# Where do the gain factor and the build-up curve of cross-polarisation come from?

## Question

I have met two formulas for cross-polarisation from abundant spins $I$ to rare spins $S$. One says that the $S$ signal grows by the factor $(\gamma_I/\gamma_S)/(1+\varepsilon)$, where $\varepsilon$ depends on the numbers of spins. The other gives the signal after a contact time $t$ as an amplitude $M_0$ times a difference of two exponentials, and contains no $\varepsilon$ at all.

How does each follow from the idea of a spin temperature, and how do the two fit together? What is $M_0$, and which contact time gives the largest signal? I would like to see every step, with an example for dilute ¹³C among protons.

## Answer

Both formulas solve one pair of rate equations. The first is the long-time limit without relaxation, and the second is the limit $\varepsilon\to0$ with relaxation.

### 1. Conventions and premises

A non-spinning solid at lattice temperature $T$ contains $N_I$ spins of quantum number $I$ and $N_S$ spins of quantum number $S$. Both gyromagnetic ratios are taken positive. A static field $B_0$ along $z$ gives the Larmor frequencies $\omega_{0I}=\gamma_IB_0$ and $\omega_{0S}=\gamma_SB_0$. Spin operators are dimensionless, with totals $I_x=\sum_j I_{jx}$ and $S_x=\sum_l S_{lx}$.

Starting from thermal equilibrium, a $\pi/2$ pulse turns the $I$ magnetisation from $z$ to $x$. During the contact time $t$, each species is then irradiated on resonance by a field along the $x$ axis of its own rotating frame. The rotating amplitudes $B_{1I}$ and $B_{1S}$ define $\omega_{1I}=\gamma_IB_{1I}$ and $\omega_{1S}=\gamma_SB_{1S}$. In the doubly rotating frame the Hamiltonian is

$$H=H_I+H_S+H_{II}+H_{IS},$$

$$H_I=-\hbar\omega_{1I}I_x,\qquad H_S=-\hbar\omega_{1S}S_x,\qquad H_{IS}=\hbar\sum_{j,l}b_{jl}I_{jz}S_{lz}.$$

Here $H_{II}$ is the secular dipolar coupling among the $I$ spins, and the $b_{jl}$ are the heteronuclear dipolar coefficients. Couplings among $S$ spins are omitted. The results hold under five premises.

1. **High temperature.** Both $\hbar\omega_{0I}$ and $\hbar\omega_{0S}$ are much smaller than $k_BT$, and the density operator is kept to first order in the polarisations.
2. **Strong locking.** Both $\omega_{1I}$ and $\omega_{1S}$ far exceed the dipolar frequencies. Dipolar terms that oscillate at $2\omega_{1I}$ or $\omega_{1I}+\omega_{1S}$ under $H_I+H_S$ are dropped, so that what remains of $H_{II}$ commutes with $I_x$. The dipolar energy is left out of the energy balance.
3. **Spin temperature.** At each instant, each species has a single temperature in its rotating frame. Correlations between spins, and components perpendicular to the locking fields, are discarded.
4. **Incoherent transfer.** A mutual flip of spins $j$ and $l$ has a rate of golden-rule form: a constant $W_{jl}$ times the squared matrix element of the ladder operators, equal in both directions. The sum $W=\sum_jW_{jl}$ is the same for every $S$ spin.
5. **Relaxation.** The locked $I$ polarisation relaxes towards zero with time constant $T_{1\rho}$. The locked $S$ polarisation has no relaxation of its own.

### 2. Polarisation and energy of the two reservoirs

Let $\beta_I=1/k_BT_I$ and $\beta_S=1/k_BT_S$ be the inverse spin temperatures. By premises 1 and 3,

$$\rho\propto e^{-\beta_IH_I-\beta_SH_S}\simeq 1+a_II_x+a_SS_x,\qquad a_I=\beta_I\hbar\omega_{1I},\quad a_S=\beta_S\hbar\omega_{1S}.$$

An $I$ spin therefore has projection $m$ along $x$ with probability $p_m=(1+a_Im)/(2I+1)$. Likewise an $S$ spin has projection $n$ with probability $p'_n=(1+a_Sn)/(2S+1)$. Using $\sum_m m=0$ and $\sum_m m^2=\tfrac13I(I+1)(2I+1)$ gives

$$\langle I_x\rangle=\tfrac13N_II(I+1)\,a_I,\qquad \langle S_x\rangle=\tfrac13N_SS(S+1)\,a_S. \tag{1}$$

The energies are $E_I=-C_I\beta_I$ and $E_S=-C_S\beta_S$, with

$$C_I=\tfrac13N_II(I+1)(\hbar\omega_{1I})^2,\qquad C_S=\tfrac13N_SS(S+1)(\hbar\omega_{1S})^2. \tag{2}$$

Since $dE_I/dT_I=k_B\beta_I^2C_I$, and similarly for $S$, the ratio $C_S/C_I$ is the ratio of the heat capacities at a common temperature.

Before the pulse, the $I$ part of the density operator is proportional to $1+(\hbar\omega_{0I}/k_BT)I_z$. The pulse replaces $I_z$ by $I_x$ and leaves the coefficient unchanged. The $S$ magnetisation still lies along $z$ and has no component along its locking field. Hence

$$a_I(0)=a_0\equiv\frac{\hbar\omega_{0I}}{k_BT},\qquad a_S(0)=0. \tag{3}$$

The $I$ spins thus start at the temperature $T\omega_{1I}/\omega_{0I}$, and the $S$ spins at infinite temperature.

The signal is proportional to the transverse magnetic moment $M=\gamma_S\hbar\langle S_x\rangle$. As the reference, take the moment $M_{\rm eq}$ produced by a $\pi/2$ pulse applied directly to the equilibrium $S$ spins. It follows from (1) with $a_S=\hbar\omega_{0S}/k_BT=a_0\gamma_S/\gamma_I$. The gain is therefore

$$G\equiv\frac{M}{M_{\rm eq}}=\frac{\gamma_I}{\gamma_S}\,\frac{a_S}{a_0}. \tag{4}$$

### 3. The matching condition

For one pair of spins, define ladder operators with respect to the locking axis: $I^\pm=I_y\pm iI_z$ and $S^\pm=S_y\pm iS_z$. They obey $[I_x,I^\pm]=\pm I^\pm$ and $[S_x,S^\pm]=\pm S^\pm$. Substituting $I_z=(I^+-I^-)/2i$ and its counterpart for $S$ gives

$$I_zS_z=\tfrac14\left(I^+S^-+I^-S^+\right)-\tfrac14\left(I^+S^++I^-S^-\right).$$

The frequencies of the two kinds of term follow from

$$[H_I+H_S,\,I^+S^-]=-\hbar(\omega_{1I}-\omega_{1S})\,I^+S^-,$$

$$[H_I+H_S,\,I^+S^+]=-\hbar(\omega_{1I}+\omega_{1S})\,I^+S^+,$$

and their adjoints. Premise 2 removes the terms at the sum frequency. The remaining flip-flop terms commute with $H_I+H_S$ when

$$\omega_{1I}=\omega_{1S},\qquad\text{that is,}\qquad \gamma_IB_{1I}=\gamma_SB_{1S}. \tag{5}$$

This is the Hartmann–Hahn condition, which is imposed from here on. Each flip-flop then moves one quantum between the reservoirs and conserves both $E_I+E_S$ and $\langle I_x\rangle+\langle S_x\rangle$.

### 4. The thermodynamic gain

First switch off relaxation, $T_{1\rho}\to\infty$. At match the frequencies cancel in the ratio of the coefficients (2):

$$\varepsilon\equiv\frac{C_S}{C_I}=\frac{N_S\,S(S+1)}{N_I\,I(I+1)}. \tag{6}$$

When the reservoirs have reached a common inverse temperature $\beta_f$, energy conservation with $\beta_S(0)=0$ requires

$$C_I\beta_I(0)=(C_I+C_S)\beta_f,\qquad\text{so}\qquad \beta_f=\frac{\beta_I(0)}{1+\varepsilon}.$$

Multiplying by the common quantum $\hbar\omega_{1I}=\hbar\omega_{1S}$ gives $a_S=a_0/(1+\varepsilon)$. Equation (4) then yields

$$\boxed{G_{\rm th}=\frac{\gamma_I}{\gamma_S}\,\frac{1}{1+\varepsilon}} \tag{7}$$

The factor $\gamma_I/\gamma_S$ is the ratio of the two equilibrium Boltzmann exponents. The factor $1/(1+\varepsilon)$ expresses the warming of the $I$ reservoir as it cools the $S$ spins.

### 5. The rate equations

Consider the flip-flop $(m+1,n)\leftrightarrow(m,n+1)$ of one pair. Its squared matrix element is $f_I(m)f_S(n)$, where

$$f_I(m)=I(I+1)-m(m+1)$$

and $f_S$ is defined in the same way. By premise 4, the net rate at which this pair raises the $S$ projection is

$$J_{jl}=W_{jl}\sum_{m,n}f_I(m)f_S(n)\left(p_{m+1}p'_n-p_mp'_{n+1}\right).$$

To first order, the bracket equals $(a_I-a_S)/[(2I+1)(2S+1)]$, independently of $m$ and $n$. The sums used for (1) give $\sum_mf_I(m)=\tfrac23I(I+1)(2I+1)$, so

$$J_{jl}=\tfrac49W_{jl}\,I(I+1)\,S(S+1)\,(a_I-a_S).$$

Summing over all pairs gives $d\langle S_x\rangle/dt$ and replaces $W_{jl}$ by $N_SW$. Dividing by $\tfrac13N_SS(S+1)$, according to (1), leaves

$$\frac{da_S}{dt}=\frac{a_I-a_S}{T_{IS}},\qquad \frac1{T_{IS}}\equiv\tfrac43I(I+1)\,W.$$

Whatever $\langle S_x\rangle$ gains, $\langle I_x\rangle$ loses. By (1) and (6), the transfer therefore contributes $-\varepsilon\,da_S/dt$ to $da_I/dt$. Premise 5 adds $-a_I/T_{1\rho}$. With the abbreviations

$$u=\frac{a_I}{a_0},\qquad v=\frac{a_S}{a_0},\qquad k=\frac1{T_{IS}},\qquad r=\frac1{T_{1\rho}},$$

the equations and the initial conditions (3) become

$$\dot u=-\varepsilon k(u-v)-ru,\qquad \dot v=k(u-v),\qquad u(0)=1,\quad v(0)=0. \tag{8}$$

By (4) the signal is $M=M_0v$, which identifies the amplitude in the question:

$$M_0=\frac{\gamma_I}{\gamma_S}M_{\rm eq}.$$

### 6. Solution for arbitrary ε

The second equation of (8) gives $u=v+\dot v/k$. Inserting this in the first and multiplying by $k$ gives

$$\ddot v+\sigma\dot v+kr\,v=0,\qquad \sigma=(1+\varepsilon)k+r, \tag{9}$$

with $v(0)=0$ and $\dot v(0)=k$. A trial solution $e^{-\lambda t}$ requires $\lambda^2-\sigma\lambda+kr=0$, whose roots are

$$\lambda_\pm=\tfrac12\left(\sigma\pm\sqrt{\sigma^2-4kr}\right).$$

The discriminant equals $(k-r)^2+2\varepsilon k(k+r)+\varepsilon^2k^2$, so the roots are real and distinct for $\varepsilon>0$. The initial conditions fix the two coefficients:

$$v(t)=\frac{k}{\lambda_+-\lambda_-}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right). \tag{10}$$

**Without relaxation**, $r=0$, the roots are $\lambda_-=0$ and $\lambda_+=(1+\varepsilon)k$. Then

$$v(t)=\frac{1-e^{-(1+\varepsilon)t/T_{IS}}}{1+\varepsilon}.$$

The difference $u-v=\dot v/k$ decays to zero. The temperatures therefore do equalise, and the gain tends to (7).

**With relaxation**, both roots are positive, so $v$ rises from zero and returns to zero. Its single stationary point, where $\lambda_-e^{-\lambda_-t}=\lambda_+e^{-\lambda_+t}$, is the maximum:

$$t_{\max}=\frac{\ln(\lambda_+/\lambda_-)}{\lambda_+-\lambda_-},\qquad v_{\max}=\frac{k}{\lambda_+}\,e^{-\lambda_-t_{\max}}. \tag{11}$$

At $\lambda=k$ the quadratic takes the value $-\varepsilon k^2\le0$. Hence $k$ lies between the roots, and $v_{\max}\le1$.

### 7. Dilute S spins

For $\varepsilon\to0$ the quadratic factorises as $(\lambda-k)(\lambda-r)$. Equation (10) is unchanged when the two roots are exchanged, so for either ordering of $k$ and $r$ it becomes

$$\boxed{M(t)=M_0\,\frac{e^{-t/T_{1\rho}}-e^{-t/T_{IS}}}{1-T_{IS}/T_{1\rho}}} \tag{12}$$

and the optimum contact time in (11) becomes

$$\boxed{t_{\max}=\frac{\ln(T_{1\rho}/T_{IS})}{1/T_{IS}-1/T_{1\rho}}} \tag{13}$$

At the maximum $\dot v=0$, so $v=u$ by (8): the signal peaks when the two spin temperatures cross. For $\varepsilon=0$ the first equation of (8) gives $u=e^{-t/T_{1\rho}}$. With $q=T_{IS}/T_{1\rho}$, the peak gain is therefore

$$G_{\max}=\frac{\gamma_I}{\gamma_S}\,e^{-t_{\max}/T_{1\rho}}=\frac{\gamma_I}{\gamma_S}\,q^{\,q/(1-q)}. \tag{14}$$

The derivative of $\ln G_{\max}$ with respect to $q$ is $(\ln q+1-q)/(1-q)^2$, which is negative because $\ln q<q-1$ for $q\ne1$. The peak gain thus falls steadily from $\gamma_I/\gamma_S$ as $q$ grows from zero. For equal time constants, l'Hôpital's rule turns (12) into $M=M_0(t/T_{IS})e^{-t/T_{IS}}$, with the maximum $M_0/e$ at $t=T_{IS}$.

**Error of the dilute limit.** Let $v_0$ be the solution for $\varepsilon=0$, and let $\delta=v-v_0$. Subtracting the two versions of (9) gives

$$\ddot\delta+(k+r)\dot\delta+kr\,\delta=-\varepsilon k\dot v,\qquad \delta(0)=\dot\delta(0)=0.$$

The function $v_0/k$ solves the homogeneous equation with zero initial value and unit slope. Duhamel's principle then gives

$$\delta(t)=-\varepsilon\int_0^tv_0(t-s)\,\dot v(s)\,ds.$$

The factor $v_0$ lies between 0 and 1. The positive part of $\dot v$ has total area $v_{\max}\le1$, and so has the negative part. The integral therefore lies between $-1$ and $1$, and (12) differs from the solution of (8) by at most $\varepsilon M_0$ at any contact time.

### 8. Example: dilute ¹³C in an organosilicate dielectric

Take a model interconnect dielectric of composition $\mathrm{CH_3SiO_{3/2}}$, with 3 protons ($I$) per carbon atom and with ¹³C as the $S$ species. Other nuclei are left out. The following parameters are assumed, and the results are those of the model:

- spins $I=S=\tfrac12$, with $\gamma_I/\gamma_S$ = 4;
- a ¹³C fraction of 0.01, standing for natural abundance;
- $T_{IS}$ = 1 ms and $T_{1\rho}$ = 10 ms.

The spin factors cancel in (6), so $\varepsilon$ is the ¹³C fraction divided by the number of protons per carbon: $\varepsilon$ = 0.00333. Without relaxation, (7) gives $G_{\rm th}$ = 3.987. With relaxation the results are:

| Quantity | Dilute limit, (12)–(14) | Finite $\varepsilon$, (10)–(11) |
|---|---|---|
| Rise constant $1/\lambda_+$ (ms) | 1.000 | 0.9963 |
| Decay constant $1/\lambda_-$ (ms) | 10.00 | 10.04 |
| Optimum contact time (ms) | 2.558 | 2.555 |
| Peak gain | 3.097 | 3.090 |

The two peak gains differ by 0.0075, within the bound $\varepsilon\gamma_I/\gamma_S$ = 0.013. Taken alone, the finite heat capacity of the protons lowers the gain from $\gamma_I/\gamma_S$ by 0.33 %. Proton relaxation taken alone lowers it by the larger amount of 22.6 %. With both included, a contact of 2.56 ms gives a ¹³C signal 3.09 times that of a direct $\pi/2$ pulse.

How do the two formulas fit together as the contact time grows? The plot shows the gain for $T_{IS}$ = 1 ms, with $T_{1\rho}$ = 10 ms and without relaxation, both at natural abundance ($\varepsilon$ = 0.00333) and for the same model fully enriched in ¹³C ($\varepsilon$ = 0.333). Without relaxation each curve levels off at the thermodynamic gain (7), whereas with relaxation it peaks below that level and decays, following the dilute formula (12) closely at natural abundance but reaching a lower and earlier maximum when enriched.

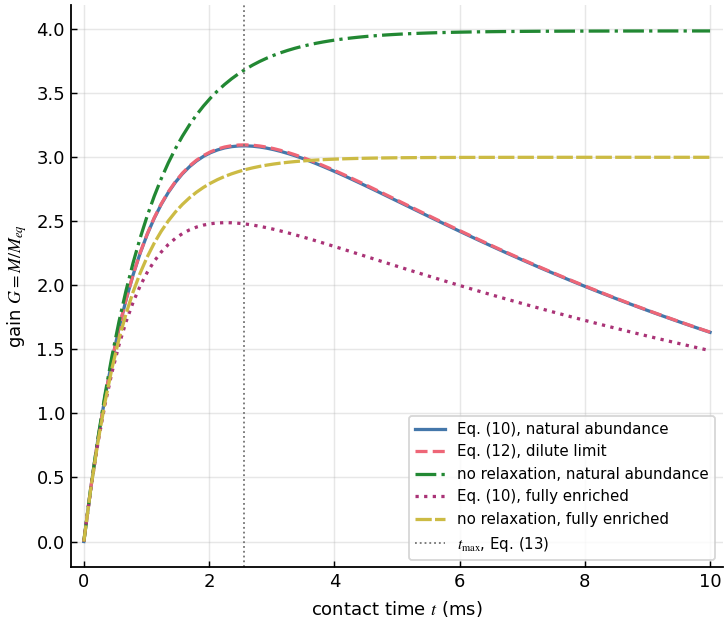

